# The Rayleigh–Sommerfeld integral for the field in the mask–wafer gap

## 1. Premises and conventions

I put the exit face of the mask in the plane $z=0$ and let the light travel into the half-space $z>0$. The wafer surface is the plane $z=d$, so $d$ is the gap. I describe monochromatic light by one complex scalar amplitude $U$, the real field being $\mathrm{Re}\,[U e^{-i\omega t}]$. With this time factor, $e^{ikz}$ travels away from the mask and $e^{ikR}/R$ travels outward from its centre. Here $k=2\pi/\lambda$, and $\lambda$ is the wavelength in the gap. I define the intensity as $|U|^2$.

**Premise 1 (the gap).** The half-space is filled with a homogeneous, lossless medium without sources, and the wafer is a plane of observation that sends no wave back. For all $z>0$ the amplitude is then a smooth solution of the Helmholtz equation,

$$
(\nabla^2+k^2)\,U=0 . \tag{1}
$$

**Premise 2 (outgoing waves).** With $r$ the distance from the origin, $rU$ stays bounded at large $r$ and the Sommerfeld radiation condition holds, both uniformly over the directions of the half-space:

$$
\lim_{r\to\infty} r\left(\frac{\partial U}{\partial r}-ikU\right)=0 . \tag{2}
$$

**Premise 3 (the mask plane).** The amplitude is bounded, and as $z\to0$ it tends to a given function $U_0(x,y)$ wherever that function is continuous. The openings $A$ occupy a bounded region and have piecewise smooth rims. Inside them $U_0$ is bounded and continuous, and on the opaque part of the mask it is zero.

I want $U$ at an observation point $\mathbf r=(x,y,z)$ with $z>0$. Primed coordinates are integration variables.

## 2. A Green function that vanishes on the mask

My building block is the outgoing spherical wave and its derivative,

$$
\psi(R)=\frac{e^{ikR}}{R},\qquad
\psi'(R)=\left(ik-\frac1R\right)\frac{e^{ikR}}{R}. \tag{3}
$$

For a function of the distance $R$ from a fixed centre, the Laplacian is $R^{-1}\,d^2(R\psi)/dR^2$. Since $R\psi=e^{ikR}$, this equals $-k^2\psi$. So $\psi$ solves (1) everywhere except at its centre.

Green's identity will bring in the mask plane through two products: the field times the normal derivative of an auxiliary function $G$, and $G$ times the normal derivative of the field. Premise 3 supplies the field but not its derivative, so I construct $G$ to vanish on that plane. I place one spherical wave at the observation point and one of opposite sign at its mirror image $(x,y,-z)$:

$$
G(\mathbf r')=\frac{1}{4\pi}\left[\psi(R_1)-\psi(R_2)\right], \tag{4}
$$

$$
R_1=\sqrt{\rho^2+(z-z')^2},\qquad R_2=\sqrt{\rho^2+(z+z')^2},
$$

where $\rho^2=(x-x')^2+(y-y')^2$. I need three properties of this function.

First, the image point lies outside the half-space. Within $z'>0$, therefore, $G$ solves (1) in the primed coordinates everywhere except at $\mathbf r'=\mathbf r$.

Second, on the plane $z'=0$ the two distances have the common value

$$
R=\sqrt{\rho^2+z^2},
$$

so the two terms cancel and $G=0$ there. Their derivatives add instead, because on that plane $\partial R_1/\partial z'=-z/R$ while $\partial R_2/\partial z'=+z/R$. The chain rule gives

$$
\left.\frac{\partial G}{\partial z'}\right|_{z'=0}
=\frac{1}{4\pi}\,\psi'(R)\left(-\frac zR-\frac zR\right)
=-\frac{1}{2\pi}\,\frac zR\,\psi'(R).
$$

I call this derivative the kernel $K$. With (3) it reads

$$
K(\rho,z)=\frac{1}{2\pi}\left(\frac1R-ik\right)\frac zR\,\frac{e^{ikR}}{R}. \tag{5}
$$

Third, $G$ is outgoing. Far from the origin, the distance $R_j$ from either fixed centre obeys $\partial R_j/\partial r'=1+O(r'^{-2})$, since this derivative is the cosine of an angle of order $1/r'$. Equation (3) gives $\psi'-ik\psi=-\psi/R$, which is of order $R^{-2}$. Together these yield

$$
G=O(r'^{-1}),\qquad \frac{\partial G}{\partial r'}-ikG=O(r'^{-2}). \tag{6}
$$

## 3. Green's identity, surface by surface

For the moment I suppose that $U$ and its first derivatives are continuous up to the mask plane; I lift this restriction at the end of the section.

I take as the volume $V$ the half-ball $r'<L$, $z'>0$, large enough to contain the observation point, and remove from it a small ball of radius $\varepsilon$ centred on that point. Both $U$ and $G$ are smooth in $V$, so Green's second identity applies:

$$
\int_V\left(U\,\nabla'^2G-G\,\nabla'^2U\right)dV'
=\oint\left(U\frac{\partial G}{\partial n}-G\frac{\partial U}{\partial n}\right)dS' . \tag{7}
$$

The normal $n$ points out of $V$. Both functions obey (1) in $V$, so the volume integrand is $-k^2UG+k^2GU=0$. The contributions of the small sphere, the large hemisphere and the flat floor must therefore add to zero:

$$
J_\varepsilon+J_L+J_0=0 . \tag{8}
$$

**The small sphere.** Here the normal out of $V$ points toward the observation point, so $\partial/\partial n=-\partial/\partial R_1$. The singular term of $G$ has the normal derivative

$$
-\frac{\psi'(\varepsilon)}{4\pi}=\frac{(1-ik\varepsilon)\,e^{ik\varepsilon}}{4\pi\varepsilon^2}.
$$

Multiplying by $U$ and integrating over the area $4\pi\varepsilon^2$, I get $(1-ik\varepsilon)e^{ik\varepsilon}$ times the mean of $U$ over the sphere. By continuity this tends to $U(\mathbf r)$. The image term of $G$ has a bounded derivative there and contributes $O(\varepsilon^2)$. The product $G\,\partial U/\partial n$ is of order $1/\varepsilon$ and contributes $O(\varepsilon)$. Hence

$$
J_\varepsilon\to U(\mathbf r)\qquad(\varepsilon\to0).
$$

**The large hemisphere.** Here $\partial/\partial n=\partial/\partial r'$. I add and subtract $ikUG$ to write the integrand as

$$
U\left(\frac{\partial G}{\partial r'}-ikG\right)-G\left(\frac{\partial U}{\partial r'}-ikU\right).
$$

By Premise 2 and (6), the first product is $O(L^{-3})$. By (2) and (6), the second falls faster than $L^{-2}$. The area is $2\pi L^2$, so

$$
J_L\to0\qquad(L\to\infty).
$$

**The floor.** The normal out of $V$ points along $-z'$, so $\partial/\partial n=-\partial/\partial z'$. The product $G\,\partial U/\partial n$ vanishes because $G=0$; this is the step that removes the normal derivative of the field. In the other product $U=U_0$ and $\partial G/\partial n=-K$. Since $U_0$ is zero outside the openings, once $L$ is large enough to enclose them I have

$$
J_0=-\iint_A U_0(x',y')\,K(\rho,z)\,dx'dy' .
$$

Inserting the three contributions in (8) shows that $U(\mathbf r)$ equals the integral of $U_0K$ over the openings.

**Jumps at the rims.** Premise 3 allows $U_0$ to jump at a rim, where the smoothness I supposed then fails. To cover this case I raise both the floor and the mirror plane of (4) to $z'=\delta$, with $0<\delta<z/2$. On that plane $U$ is smooth by Premise 1, and the same three steps give

$$
U(\mathbf r)=\iint U(x',y',\delta)\,K(\rho,z-\delta)\,dx'dy' ,
$$

where the integral runs over the whole plane. The integrand is bounded. At large $\rho$ the kernel is $O(\rho^{-2})$ by (5) and the field is $O(\rho^{-1})$ by Premise 2, uniformly in $\delta$, and $\rho^{-3}$ is integrable at infinity in the plane. The dominated convergence theorem lets me take $\delta\to0$ under the integral. The field there tends to $U_0$ except on the rims, which have zero area, so the result is unchanged.

## 4. The result

Writing out the kernel, I have the Rayleigh–Sommerfeld integral of the first kind:

$$
\boxed{\;U(x,y,z)=\frac{1}{2\pi}\iint_A U_0(x',y')\left(\frac1R-ik\right)\frac zR\,\frac{e^{ikR}}{R}\,dx'dy'\;} \tag{9}
$$

with $R=\sqrt{(x-x')^2+(y-y')^2+z^2}$. It holds under Premises 1 to 3 at every $z>0$. I used no condition on the size of the gap or of the openings relative to the wavelength.

The factor $z/R$ is the cosine of the angle between the mask normal and the line from the mask point to the observation point. The prefactor is $1/(2\pi)$ rather than $1/(4\pi)$ because the image doubles the normal derivative of $G$. The two terms in the bracket are in quadrature, and their magnitudes are in the ratio $1/(kR)$, which is at most $1/(kz)$.

Equation (9) needs $U_0$ and not its normal derivative. Two fields that obey the premises with the same $U_0$ both equal the right side of (9), so they coincide. The derivative $\partial U/\partial z$ is thus fixed by $U_0$ throughout the gap, and I am not free to prescribe it separately.

## 5. The integral satisfies the premises

So far I have shown that a field obeying the premises must have the form (9). I now check the converse, that (9) obeys them for any $U_0$ allowed by Premise 3.

**Helmholtz equation.** Since $\partial R/\partial z=z/R$, the kernel can be written

$$
K=-\frac{1}{2\pi}\,\frac{\partial}{\partial z}\,\frac{e^{ikR}}{R}. \tag{10}
$$

The operator $\nabla^2+k^2$ commutes with $\partial/\partial z$, so $K$ solves (1) for $z>0$. The kernel is smooth there and $A$ is bounded, so I may differentiate (9) under the integral sign, and $U$ solves (1) too.

**Radiation condition.** The kernel is a constant times $(z/R)\,\psi'(R)$, which is $O(r^{-1})$. Along a ray from the origin, the derivative of $z/R$ is $O(r^{-2})$ and $\partial R/\partial r=1+O(r^{-2})$. Differentiating (3) gives $\psi''-ik\psi'=\psi/R^2-\psi'/R$, which is also $O(r^{-2})$. So $\partial K/\partial r-ikK=O(r^{-2})$, uniformly for mask points in $A$, and the integral obeys Premise 2.

**Boundary values.** I first integrate the kernel over a disc of radius $b$ centred on the foot point $(x,y)$. At fixed $z$ I have $\rho\,d\rho=R\,dR$, so $2\pi K\rho\,d\rho=-z\,\psi'(R)\,dR$, a total differential. With $R_b=\sqrt{b^2+z^2}$,

$$
D(b)\equiv\int_0^b 2\pi K\,\rho\,d\rho
=z\left[\psi(z)-\psi(R_b)\right]
=e^{ikz}-\frac{z}{R_b}\,e^{ikR_b}. \tag{11}
$$

At fixed $b$ this tends to 1 as $z\to0$. I also need a bound on the modulus. Equation (5) gives $|K|\le z(1+kR)/(2\pi R^3)$, and the same substitution gives

$$
\int_0^b 2\pi|K|\,\rho\,d\rho\le 1-\frac{z}{R_b}+kz\ln\frac{R_b}{z}, \tag{12}
$$

whose right side also tends to 1. Applied to a disc that contains all the openings, (12) shows that $U$ stays bounded near the mask.

Now I take a foot point at which $U_0$ is continuous and split (9):

$$
U-U_0(x,y)\,D(b)=\iint_{\rho<b}\left[U_0(x',y')-U_0(x,y)\right]K\,dx'dy'+\iint_{\rho>b}U_0K\,dx'dy' .
$$

In the last integral $|K|\le z(1+kb)/(2\pi b^3)$ and the openings have finite area, so it vanishes as $z\to0$. By (12), the modulus of the first integral is in that limit no larger than the greatest departure of $U_0$ from $U_0(x,y)$ within the disc. I can make this departure as small as I like by choosing $b$ small. Hence $U\to U_0$, and (9) returns the boundary values that I put into it.

## 6. A uniformly lit square

To evaluate (9) I have to specify $U_0$, which takes one more premise.

**Premise 4 (thin mask).** A plane wave of unit amplitude arrives at normal incidence, and the field in the opening equals the incident field, $U_0=1$. Intensities are then in units of the incident intensity.

I take the opening to be the square $|x'|<a$, $|y'|<a$. Equation (11) does the radial integration for me: a narrow wedge of angle $d\varphi$, reaching from the foot point to a rim point at distance $b$, contributes $D(b)\,d\varphi/(2\pi)$.

For side $j$ of the square, let $h_j$ be the distance from the foot point to the line that carries the side. I count it positive when the foot point and the square lie on the same side of that line, and negative otherwise. Let $s$ run along the line, measured from the point nearest the foot point. Then $b^2=h_j^2+s^2$ and $\tan\varphi=s/h_j$, so that $d\varphi=h_j\,ds/(h_j^2+s^2)$. Summing over the four sides gives

$$
U=\frac{1}{2\pi}\sum_{j=1}^{4}\int_{\text{side }j}D\!\left(\sqrt{h_j^2+s^2}\right)\frac{h_j\,ds}{h_j^2+s^2}. \tag{13}
$$

For a foot point inside the square, all $h_j$ are positive and the wedges tile the opening. For a foot point outside, a ray that meets the square enters through a side with $h_j<0$ and leaves through one with $h_j>0$. The two wedges cancel between the foot point and the entry, leaving the part inside the opening, so (13) holds in the geometric shadow too. Since $D(b)=O(b^2)$ at small $b$, the integrand stays finite, and a side with $h_j=0$ contributes nothing.

On the line $y=0$, two sides have $h=a-x$ and $h=a+x$, with $s$ from $-a$ to $a$. The other two both have $h=a$, with $s$ from $-a-x$ to $a-x$.

On the axis the square splits into eight equal triangles, in each of which $b=a/\cos\varphi$ with $0\le\varphi\le\pi/4$. Taking out the phase of the incident wave, I find

$$
U(0,0,z)=e^{ikz}\,(1-W),\qquad
W=\frac4\pi\int_0^{\pi/4}\frac{z}{R_b}\,e^{ik(R_b-z)}\,d\varphi , \tag{14}
$$

with $R_b=\sqrt{z^2+a^2/\cos^2\varphi}$. The axial field is the unobstructed plane wave minus a wave $We^{ikz}$ contributed by the rim. Its intensity is $1+|W|^2-2|W|\cos(\arg W)$, which exceeds the incident intensity when $|W|>2\cos(\arg W)$.

## 7. The paraxial form and a bound on its error

To get a closed form for comparison, I drop $1/R$ against $k$ in (5), put $R=z$ in the amplitude and put $R=z+\rho^2/(2z)$ in the phase. This defines the Fresnel kernel,

$$
K_F=\frac{e^{ikz}}{i\lambda z}\,e^{ik\rho^2/(2z)} .
$$

From $\rho^2=(R-z)^2+2z(R-z)$ it follows that $R-z-\rho^2/(2z)=-(R-z)^2/(2z)$. The ratio of the kernels is therefore

$$
\frac{K}{K_F}=\frac{z^2}{R^2}\left(1+\frac{i}{kR}\right)\exp\left[-\frac{ik(R-z)^2}{2z}\right].
$$

I bound the three factors separately. The first is at most 1 and falls short of 1 by $\rho^2/R^2\le\rho^2/z^2$. The second differs from 1 by at most $1/(kz)$. The third has unit modulus and a phase no larger in magnitude than $k\rho^4/(8z^3)$, because $R-z\le\rho^2/(2z)$. The triangle inequality then gives

$$
\left|\frac{K}{K_F}-1\right|\le\eta\equiv\frac{\rho_m^2}{z^2}+\frac{1}{kz}+\frac{k\rho_m^4}{8z^3}, \tag{15}
$$

where $\rho_m$ is the greatest distance from the foot point to a point of the opening. Since $|K_F|=1/(\lambda z)$ and the square has area $4a^2$, the field $U_F$ computed with $K_F$ obeys

$$
|U-U_F|\le4N\eta,\qquad N=\frac{a^2}{\lambda z}, \tag{16}
$$

with $N$ the Fresnel number of the opening.

With $\gamma=e^{-i\pi/4}\sqrt{k/(2z)}$, the Fresnel kernel is $(\gamma^2/\pi)\,e^{ikz}e^{-\gamma^2\rho^2}$. It factorises in the two transverse coordinates, and each factor integrates to error functions:

$$
U_F=e^{ikz}f(x)f(y),\qquad
f(x)=\tfrac12\left[\operatorname{erf}\big(\gamma(a-x)\big)+\operatorname{erf}\big(\gamma(a+x)\big)\right]. \tag{17}
$$

## 8. Numerical illustration

I take g-line light of vacuum wavelength 436 nm, a square opening of side $2a$ = 5 µm and a gap $d$ = 50 µm. I assume a refractive index of 1 in the gap, and the numbers below belong to the model set by this value and by Premises 1 to 4. At the wafer, $z=d$, I have $k$ = 14.41 µm⁻¹, $kd$ = 720.5 and $N$ = 0.287.

**On the axis.** The phase $k(R_b-d)$ in (14) runs from 0.900 rad at the middle of a side to 1.80 rad at a corner. The integral gives $|W|$ = 0.9680 and $\arg W$ = 1.143 rad. These satisfy $|W|>2\cos(\arg W)$, so the centre of the image is brighter than the incident wave, with an intensity of 1.134.

For this point $\rho_m^2=2a^2$, and the three terms of (15) are, in order, 0.00500, 0.00139 and 0.00225. Equation (16) then limits the paraxial error in the amplitude to 0.00991. The difference that I compute between (14) and (17) is $|U-U_F|$ = 0.0017, inside that limit.

**Across the image.** I evaluate (13) along $y=0$ and list the paraxial intensity from (17) beside it. The geometric edge of the opening is at $x$ = 2.5 µm.

| $x$ (µm) | $\mathrm{Re}\,(Ue^{-ikd})$ | $\mathrm{Im}\,(Ue^{-ikd})$ | $\lvert U\rvert^2$ | $\lvert U_F\rvert^2$ |
|---|---|---|---|---|
| 0 | 0.5986 | -0.8809 | 1.1343 | 1.1377 |
| 1.25 | 0.6580 | -0.6576 | 0.8655 | 0.8678 |
| 2.50 | 0.5756 | -0.1548 | 0.3552 | 0.3546 |
| 3.75 | 0.2481 | 0.0686 | 0.0663 | 0.0651 |
| 5.00 | 0.1997 | 0.1082 | 0.0516 | 0.0540 |
| 7.50 | -0.0909 | -0.1562 | 0.0327 | 0.0302 |

Direct integration of (9) over the square, on the axis and at the shadow point $x=2a$, reproduces the values from (13) to one part in a million. The largest difference between the two intensity columns is 0.0034.

At the geometric edge the intensity is 31.3 % of its central value, and at $x=2a$, in the geometric shadow, it is 4.5 % of that value. Solving $|U(x,0,d)|^2=\tfrac12|U(0,0,d)|^2$ with (13) gives $x$ = ±1.97 µm. Across the 50 µm gap, the 5 µm opening thus casts an image whose half-intensity points are 3.93 µm apart, closer together than the edges of the opening.

The intensity along $y=0$ is plotted from (13) and from the paraxial form (17) for the 5 µm opening, the 50 µm gap and the wavelength of 436 nm, and the two curves nearly coincide. The profile peaks above the incident intensity on the axis and falls through half its central value, the horizontal line, before it reaches the geometric edges, the vertical lines. Beyond the edges a weak tail extends into the shadow.

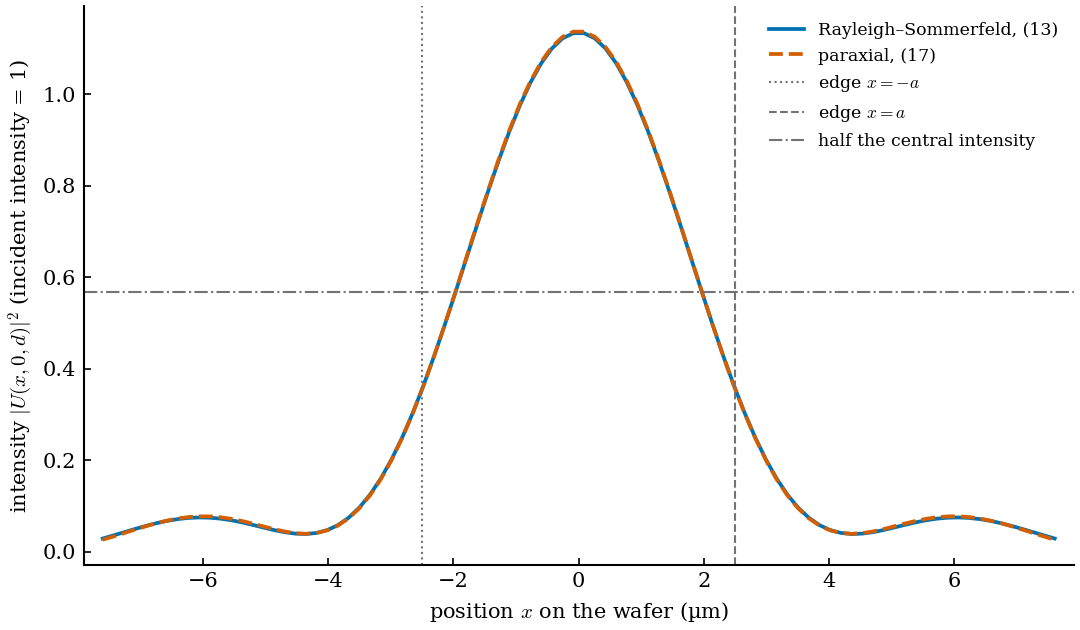

